# Appendix: Limits and scaling of oscillator strength at threshold

## Normalisation

We use hartree units, one nonrelativistic electron and length-form dipole transitions. In a Coulomb tail $-z/r$, a radial orbital of energy $E=k^2/2$ approaches

$$P\to C\sin\left(kr+\eta\ln 2kr-l\pi/2+\sigma_l+\delta_l\right),$$

with $\eta=z/k$, $\sigma_l=\operatorname{Im}\ln\Gamma(l+1-i\eta)$ and non-Coulomb phase $\delta_l$. The overlap is $(\pi/2)C^2\delta(k-k')=(\pi k/2)C^2\delta(E-E')$, so energy normalisation fixes $C=\sqrt{2/(\pi k)}$.

For $zr\gg1$, with the centrifugal term dropped, the WKB amplitude is $C[1+z/(Er)]^{-1/4}$. It crosses over at $r=z/E$ from $[2r/(\pi^2z)]^{1/4}[1-Er/(4z)]$, finite at threshold, to $C[1-z/(4Er)]$.

## Model and scaling

Our Ca⁺ model has potential $-z/r$ with $z$ = 2, and assumed quantum defects $\mu_s$ = 1.8 and $\mu_p$ = 1.5. In the centrifugal term, $l$ becomes $3-\mu_s$ for s waves and $\lambda=3-\mu_p$ for p waves, making 4s and 4p nodeless. The 4s binding energy is $I=z^2/(2\nu_0^2)$, with $\nu_0=4-\mu_s$. The $n$p levels lie at $E=-z^2/(2\nu^2)$, with $\nu=n-\mu_p$.

The variables $\rho=zr$ and $\epsilon=E/z^2$ eliminate $z$. Bound orbitals scale as $z^{1/2}$ and continuum orbitals as $z^{-1/2}$. At fixed defects, $f_n=\tfrac23(E+I)\langle P_{np}|r|P_{4s}\rangle^2$ is therefore independent of $z$, while its continuum counterpart $df/dE$ scales as $z^{-2}$.

## Continuity

The scaled 4s orbital is $N\rho^{\nu_0}e^{-\rho/\nu_0}$, with $N^2=(2/\nu_0)^{2\nu_0+1}/\Gamma(2\nu_0+1)$. The regular p solution is

$$u=\rho^{\lambda+1}e^{-\rho/\nu}\,{}_1F_1(\lambda+1-\nu;2\lambda+2;2\rho/\nu),$$

where $\nu=-i\eta$ above threshold. With $q=\nu_0+\lambda+3$,

$$D=\int_0^\infty\rho^{\nu_0+1}e^{-\rho/\nu_0}u\,d\rho=\frac{\Gamma(q)}{(1/\nu_0+1/\nu)^q}\,{}_2F_1\left(\lambda+1-\nu,q;2\lambda+2;\frac{2\nu_0}{\nu_0+\nu}\right).$$

The Laguerre norm and the amplitude $C$ give squared normalising factors $KB_-/\nu^3$ (bound) and $KB_+$ (continuum), where $K=4^{\lambda+1}/\Gamma(2\lambda+2)^2$ and

$$B_-=\frac{\Gamma(\nu+\lambda+1)}{\nu^{2\lambda+1}\Gamma(\nu-\lambda)},\qquad B_+=\frac{e^{\pi\eta}|\Gamma(\lambda+1+i\eta)|^2}{2\pi\eta^{2\lambda+1}}.$$

Thus $g_-=\nu^3f_n$ and $g_+=z^2\,df/dE$ obey

$$g_\pm=\tfrac23N^2K\left(\epsilon+\frac{1}{2\nu_0^2}\right)B_\pm D^2.$$

Stirling's series gives $B_\pm=1+b\epsilon+O(\epsilon^2)$, with $b=\lambda(\lambda+1)(2\lambda+1)/3$. Since $D$ is analytic at $\epsilon=0$, **$\nu^3f_n/z^2$ joins $df/dE$ with equal value and slope.**

## Low energy

The coefficients of $u=\sum_jc_j\rho^{\lambda+1+j}$ obey $j(j+2\lambda+1)c_j=-2c_{j-1}-2\epsilon c_{j-2}$. To first order, $c_j\propto1-\epsilon w_j/6$, with $w_j=j(j-1)(j+3\lambda+1)$. Termwise integration, convergent for $|E|<I$, gives $g_\pm=g_0[1+\kappa\epsilon+O(\epsilon^2)]$, where

$$g_0=\frac{N^2K}{3\nu_0^2}\Big[\Gamma(q)\nu_0^q\sum_jt_j\Big]^2,\qquad\kappa=2\nu_0^2+b-\frac{\sum_jw_jt_j}{3\sum_jt_j},$$

and $t_j=(q)_j(-2\nu_0)^j/[j!\,(2\lambda+2)_j]$ contains rising factorials. This requires $\sum_jt_j\ne0$. At fixed $\lambda$, the sum has a root at $\mu_s$ = 1.96, which places a Cooper zero at threshold.

How smoothly do the bound levels join the continuum? The plot shows the full results $\nu^3f_n/z^2$ for 5p to 20p and $df/dE$ at selected continuum energies, together with the linear form $g_0(1+\kappa\epsilon)/z^2$, for $z$ = 2, $\mu_s$ = 1.8 and $\mu_p$ = 1.5. Both sets of points approach this line at threshold, with equal value and slope, while the more deeply bound 5p level lies well below it.

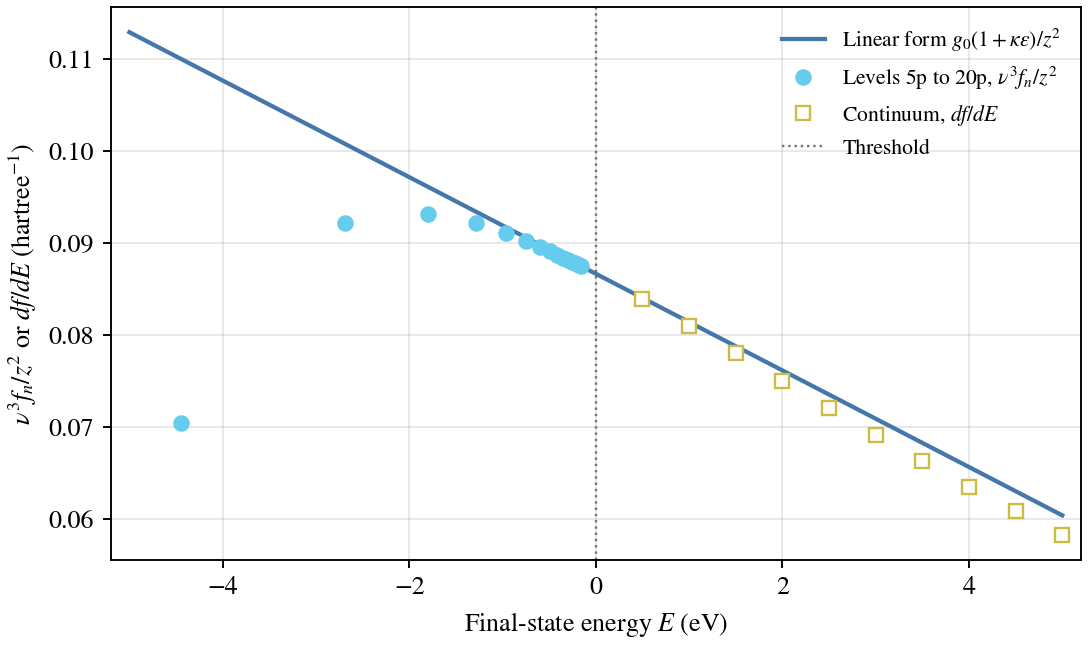

## High energy

As $\eta\to0$, the scaled p orbital tends to $\sqrt\rho\,J_{\lambda+1/2}(\rho/\eta)$. Its Mellin transform gives the leading term, and expanding $B_+D^2$ gives the correction:

$$g_+=\frac{N^2}{3}\left[\frac{\Gamma(q/2)}{\Gamma((\lambda-\nu_0)/2)}\right]^2(2\eta)^{2\nu_0+3}\left[1+\gamma\eta+O(\eta^2)\right],$$

$$\gamma=\pi+2\,\partial_\eta\ln|\eta^{-q}D|\,\Big|_{\eta\to0^+}.$$

For the assumed defects, $df/dE$ therefore falls as $E^{-\nu_0-3/2}$.

## Phase

Comparing Coulomb phases for $\lambda$ and $l=1$, and adding $\pi$ for each of two omitted core nodes, gives $\delta_1=2\pi+(1-\lambda)\pi/2+\sigma_\lambda-\sigma_1$. Stirling and Taylor expansions yield

$$\delta_1\simeq\begin{cases}\pi\mu_p+[\lambda(\lambda+1)-2]/(2\eta),&\eta\gg1,\\ \pi(1+\mu_p/2)-\eta[\psi(\lambda+1)-\psi(2)],&\eta\ll1,\end{cases}$$

with $\psi$ the digamma function. Hence $\delta_1=\pi\mu_p$ at threshold.

## Model values

| State | $E$ (eV) | $\nu^3f_n/z^2$ or $df/dE$ (hartree⁻¹) |
|---|---|---|
| 4p | −8.71 | 2.50 |
| 5p | −4.44 | 0.0705 |
| 10p | −0.753 | 0.0903 |
| 40p | −0.0367 | 0.0869 |
| Threshold | 0 | 0.0867 |
| Continuum | 1 | 0.0811 |
| Continuum | 50 | 0.00392 |

The cross-section is $2\pi^2\alpha a_0^2\,df/dE$, with fine-structure constant $\alpha$, Bohr radius $a_0$ and $E$ in hartree. The prefactor is 4.03 Mb (1 Mb = $10^{-18}$ cm²), giving 0.350 Mb at threshold.

With $\kappa$ = −6.59, the threshold regime requires $|E|$ well below both $I$ = 11.2 eV and $z^2/|\kappa|$ = 16.5 eV. The phase regimes meet at $\eta=1$, or 54.4 eV. With $\gamma$ = −3.47, the power law requires $E\gg z^2\gamma^2/2$ = 655 eV.